# Separating the adsorption and desorption constants of a plating additive

**Student:** I want the adsorption and desorption constants of saccharin on a nickel cathode. I can measure the steady coverage at as many bath concentrations as I like. Why should I need transients as well?

**Lecturer:** Because steady coverage fixes the ratio of the two constants and leaves their common scale free. To show that, I need a model. These are its premises.

1. The surface has identical sites. Each holds at most one additive molecule, and neighbours do not interact.
2. A fraction $\theta$ of the sites is occupied. An empty site fills at the rate $k_a C$, and an occupied site empties at the rate $k_d$.
3. $C$ is the additive concentration at the surface. It is constant during a transient and equal to the bath value.
4. $k_a>0$ and $k_d>0$ depend neither on coverage nor on potential, and the temperature is fixed.
5. Desorption is the sole way in which an adsorbed molecule leaves its site.

With $C$ in mol/m³, $k_a$ has the unit m³/(mol s) and $k_d$ the unit 1/s. Counting gains and losses per site gives

$$\frac{d\theta}{dt}=k_aC(1-\theta)-k_d\theta .$$

**Student:** At steady state the left side is zero. That gives me a whole curve of coverage against concentration. Can't I fit two parameters to a curve?

**Lecturer:** Solve for the steady coverage and look at what the curve contains:

$$k_aC(1-\theta_\infty)=k_d\theta_\infty\quad\Rightarrow\quad \theta_\infty=\frac{k_aC}{k_aC+k_d}=\frac{KC}{1+KC},\qquad K=\frac{k_a}{k_d}.$$

The last form follows on dividing numerator and denominator by $k_d$. Now replace $k_a$ by $s k_a$ and $k_d$ by $s k_d$, with any $s>0$. The factor $s$ cancels at every $C$, so the entire curve stays where it was. No set of steady coverages can tell the two pairs apart.

The ratio itself is determined. For $C>0$, a single steady coverage gives

$$K=\frac{\theta_\infty}{C(1-\theta_\infty)} .$$

## The relaxation rate

**Student:** Then a change of $s$ must show up somewhere else.

**Lecturer:** It shows up in time. Collect the terms in $\theta$:

$$\frac{d\theta}{dt}=k_aC-(k_aC+k_d)\theta .$$

Define $\lambda=k_aC+k_d$. Since $k_aC=\lambda\theta_\infty$, the equation becomes

$$\frac{d\theta}{dt}=-\lambda(\theta-\theta_\infty).$$

Let $\delta=\theta-\theta_\infty$. Because $\theta_\infty$ is constant during the transient, $d\delta/dt=-\lambda\delta$. Multiplying by $e^{\lambda t}$ gives

$$\frac{d}{dt}\left(\delta e^{\lambda t}\right)=e^{\lambda t}\left(\frac{d\delta}{dt}+\lambda\delta\right)=0 .$$

So $\delta e^{\lambda t}$ keeps its initial value, and

$$\theta(t)=\theta_\infty+\left[\theta(0)-\theta_\infty\right]e^{-\lambda t}.$$

Scaling both constants by $s$ turns $\lambda$ into $s\lambda$. The transient sees the scale that the steady state hides.

**Student:** I don't like the sum. If I add saccharin to a clean bath, the surface is filling. Why does desorption make the filling faster?

**Lecturer:** It makes the approach to the final coverage faster, which is a different thing from the initial filling rate. Suppose the coverage lies above its steady value by $\delta$. The excess removes empty sites, which lowers the adsorption rate by $k_aC\delta$. It also adds occupied sites, which raises the desorption rate by $k_d\delta$. Both changes push the coverage back, so their coefficients add. For a deficit both signs reverse, and the sum is the same.

The initial filling rate of a bare surface is

$$\left.\frac{d\theta}{dt}\right|_{0}=\lambda\theta_\infty=k_aC,$$

with no $k_d$ in it. Desorption lowers the final coverage and shortens the relaxation time, and the two effects cancel in the initial rate.

**Student:** And how do I split the sum?

**Lecturer:** Vary the concentration. The relation

$$\lambda(C)=k_aC+k_d$$

is a straight line in $C$. Its slope is $k_a$ and its intercept at $C=0$ is $k_d$. Two different concentrations suffice in principle:

$$k_a=\frac{\lambda_2-\lambda_1}{C_2-C_1},\qquad k_d=\lambda_1-k_aC_1 .$$

**Student:** But if I know both $\lambda$ and $\theta_\infty$ at one concentration, I have two equations for two unknowns already.

**Lecturer:** Correct. From the definitions,

$$k_a=\frac{\lambda\theta_\infty}{C},\qquad k_d=\lambda(1-\theta_\infty).$$

This route needs the absolute coverage. The plot of $\lambda$ against $C$ needs relaxation rates alone, and a rate can be read from any signal of the form $A+B\theta$ with unknown constants $A$ and $B\neq0$.

## From potential to coverage

**Student:** My signal is a potential at constant current. Is that of the form $A+B\theta$?

**Lecturer:** Not in the electrode model I propose, but a simple function of it is. I count the cathodic current density $j$ as positive, and $E$ is the cathode potential against a fixed reference. The further premises are these.

6. Current passes through empty sites alone and follows one Tafel law, $j=j_0(1-\theta)e^{-(E-E_{eq})/b}$, with $b=RT/(\alpha_cF)$.
7. $j$, $j_0$, $E_{eq}$ and the cathodic transfer coefficient $\alpha_c$ stay constant. So does any ohmic drop included in the reading.
8. The potential follows the coverage without delay, so that double-layer charging takes no part of the current.

Write the Tafel law at time $t$ and at time zero, and set the two currents equal:

$$(1-\theta(t))\,e^{-E(t)/b}=(1-\theta(0))\,e^{-E(0)/b}.$$

With $\Delta E(t)=E(t)-E(0)$ this gives

$$u(t)\equiv e^{\Delta E(t)/b}=\frac{1-\theta(t)}{1-\theta(0)} .$$

The quantity $u$ is linear in $\theta$, so it relaxes exponentially with the rate $\lambda$. On a surface that starts bare, adsorption makes $u$ smaller than 1 and $\Delta E$ negative.

**Student:** So I must know $b$.

**Lecturer:** Yes. In the additive-free bath $\theta=0$, and the Tafel law gives $E=E_{eq}-b\ln(j/j_0)$. A plot of $E$, corrected for ohmic drop, against $\ln j$ there has the slope $-b$.

**Student:** And must I wait for the final potential before I can extract $\lambda$?

**Lecturer:** No. Take readings at times $0$, $\tau$ and $2\tau$. Write $u(t)=u_\infty+Ge^{-\lambda t}$ with $G\neq0$. Then

$$u(0)-u(\tau)=G(1-e^{-\lambda\tau}),\qquad u(\tau)-u(2\tau)=Ge^{-\lambda\tau}(1-e^{-\lambda\tau}).$$

The offset has dropped out, and division removes the amplitude:

$$\lambda=\frac1\tau\ln\frac{u(0)-u(\tau)}{u(\tau)-u(2\tau)}=\frac1\tau\ln\frac{1-e^{\Delta E(\tau)/b}}{e^{\Delta E(\tau)/b}-e^{\Delta E(2\tau)/b}} .$$

If you do wait, a surface that was bare at the start has $u_\infty=1-\theta_\infty=1/(1+KC)$. Hence

$$K=\frac{e^{-\Delta E_\infty/b}-1}{C}.$$

That is a separate route to the ratio, and we can use it as a check.

## Two objections to the premises

**Student:** Premise 3 bothers me. The additive has to diffuse to the surface. What if I am measuring diffusion?

**Lecturer:** Let us give the model a diffusion layer. Suppose it stores no additive and has a mass-transfer coefficient $k_m$. Let $\Gamma$ be the amount adsorbed per area at full coverage, $C$ the bath concentration and $C_s$ the surface concentration. What arrives must adsorb:

$$k_m(C-C_s)=\Gamma\frac{d\theta}{dt}=\Gamma\left[k_aC_s(1-\theta)-k_d\theta\right].$$

Solving for $C_s$ gives

$$C_s=\frac{k_mC+\Gamma k_d\theta}{k_m+\Gamma k_a(1-\theta)} .$$

Insert this into the rate equation. The two terms in $\Gamma k_ak_d\theta(1-\theta)$ cancel, which leaves

$$\frac{d\theta}{dt}=\frac{k_aC(1-\theta)-k_d\theta}{1+\beta(1-\theta)}=-\frac{\lambda(\theta-\theta_\infty)}{1+\beta(1-\theta)},\qquad \beta=\frac{\Gamma k_a}{k_m}.$$

The steady coverage is unchanged. The instantaneous relaxation rate is lowered by the denominator, which lies between 1 and $1+\beta$. The fractional lowering is therefore at most $\beta/(1+\beta)$, and premise 3 corresponds to the limit $\beta\to0$.

**Student:** Next objection. Nickel is growing during my experiment. Molecules may be buried in the deposit rather than desorbed.

**Lecturer:** Then premise 5 fails, and the intercept changes its meaning. Add a burial rate $k_b$ per occupied site, after which the site is available again:

$$\frac{d\theta}{dt}=k_aC(1-\theta)-(k_d+k_b)\theta .$$

This is the old equation with $k_d+k_b$ in place of $k_d$. The slope is still $k_a$, but the intercept is $k_d+k_b$, and the steady coverage gives $k_a/(k_d+k_b)$. Agreement between the two routes therefore cannot rule burial out.

**Student:** Is there a way to separate those two?

**Lecturer:** With one more premise, yes. If $k_b$ is proportional to the current density, $k_b=gj$, repeat the experiment at several values of $j$. The intercepts then lie on $k_d+gj$, and extrapolation to $j=0$ gives $k_d$. In the example that follows I keep premise 5, so $k_b=0$.

## A worked set of transients

**Student:** Show me numbers.

**Lecturer:** Take a model nickel cathode at 323 K with an assumed transfer coefficient of 0.5. Then $b$ is 55.7 mV. Saccharin is added at time zero to a bath that had none, so the surface starts bare. The readings below are constructed for this model, with $\tau$ equal to 10 s. The last two columns follow from the formulas for $\lambda$ and $K$.

| $C$ (mol/m³) | $\Delta E(\tau)$ (mV) | $\Delta E(2\tau)$ (mV) | $\Delta E_\infty$ (mV) | $\lambda$ (1/s) | $K$ (m³/mol) |
|---|---|---|---|---|---|
| 1 | -9.5 | -16.2 | -28.4 | 0.0495 | 0.666 |
| 2 | -18.9 | -31.3 | -47.2 | 0.0705 | 0.667 |
| 3 | -28.0 | -45.3 | -61.2 | 0.0895 | 0.667 |
| 4 | -37.0 | -57.9 | -72.3 | 0.110 | 0.666 |

The column for $K$ repeats nearly the same number, with a mean of 0.667 m³/mol. Four steady potentials have given us one parameter. The column for $\lambda$ rises with concentration, and that rise carries the missing information.

**Student:** Four points won't lie exactly on a line. Which line do you draw?

**Lecturer:** The one that minimises $\sum_i(\lambda_i-k_d-k_aC_i)^2$, with equal weights. Setting the derivative with respect to $k_d$ to zero gives $k_d=\bar\lambda-k_a\bar C$, where bars denote means. Setting the derivative with respect to $k_a$ to zero and inserting this $k_d$ gives

$$\sum_iC_i\left[\lambda_i-\bar\lambda-k_a(C_i-\bar C)\right]=0 .$$

The brackets sum to zero, so $C_i$ in front may be replaced by $C_i-\bar C$. Since $\sum_i(C_i-\bar C)\bar\lambda=0$ as well,

$$k_a=\frac{\sum_i(C_i-\bar C)\lambda_i}{\sum_i(C_i-\bar C)^2},\qquad k_d=\bar\lambda-k_a\bar C .$$

The table gives

- slope: $k_a$ = 0.0201 m³/(mol s)
- intercept: $k_d$ = 0.0296 1/s

**Student:** How do I know these aren't just two numbers from a fit?

**Lecturer:** Compare them with readings that the fit did not use. Their ratio is 0.680 m³/mol, and the steady potentials gave 0.667 m³/mol. The two differ by 2.1 %.

You can also use your single-concentration route. In the third row the steady potential gives $\theta_\infty$ = 0.667. With $\lambda$ from the same row, it yields $k_a$ = 0.0199 m³/(mol s) and $k_d$ = 0.0298 1/s.

**Student:** Could I have skipped the exponential $e^{\Delta E/b}$ and treated the potential itself as the decaying signal?

**Lecturer:** Try it on the same table. Replacing $u$ by $\Delta E$ in the three-reading formula gives the apparent rate

$$\lambda_{app}=\frac1\tau\ln\frac{\Delta E(\tau)}{\Delta E(2\tau)-\Delta E(\tau)} .$$

The least-squares slope of these rates is 0.00726 m³/(mol s), less than half the value found from $u$. The reason is that $\Delta E=b\ln(1-\theta)$ on an initially bare surface, and this is not linear in coverage.

The plot below shows both sets of rates against $C$, for readings at 323 K with $\tau$ = 10 s, each with its least-squares line. The line through the rates from $u$ has the slope $k_a$ and meets $C=0$ at $k_d$ = 0.0296 1/s. The apparent rates lie below it, and the gap widens as the concentration rises.

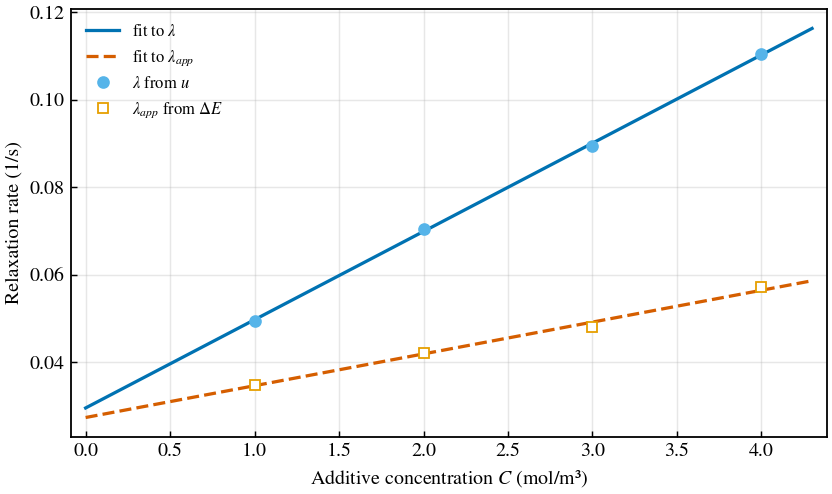

**Student:** And diffusion?

**Lecturer:** For an estimate, assume $\Gamma$ = 5 × 10⁻⁶ mol/m² and $k_m$ = 2 × 10⁻⁵ m/s. An additive with the fitted $k_a$ then has its instantaneous relaxation rate lowered by at most 0.50 %.

**Student:** The intercept is an extrapolation to zero concentration. Can I measure there directly?

**Lecturer:** Yes. Start with a covered surface and switch to an additive-free bath under the same premises. With $C=0$ the solution reduces to $\theta(t)=\theta(0)e^{-k_dt}$, and the relaxation rate is $k_d$ itself. The fitted intercept predicts that the coverage halves in $\ln2/k_d$ = 23.4 s. If you multiplied both constants by ten, every entry in the $\Delta E_\infty$ column would stay the same, but this time would shrink by a factor of ten.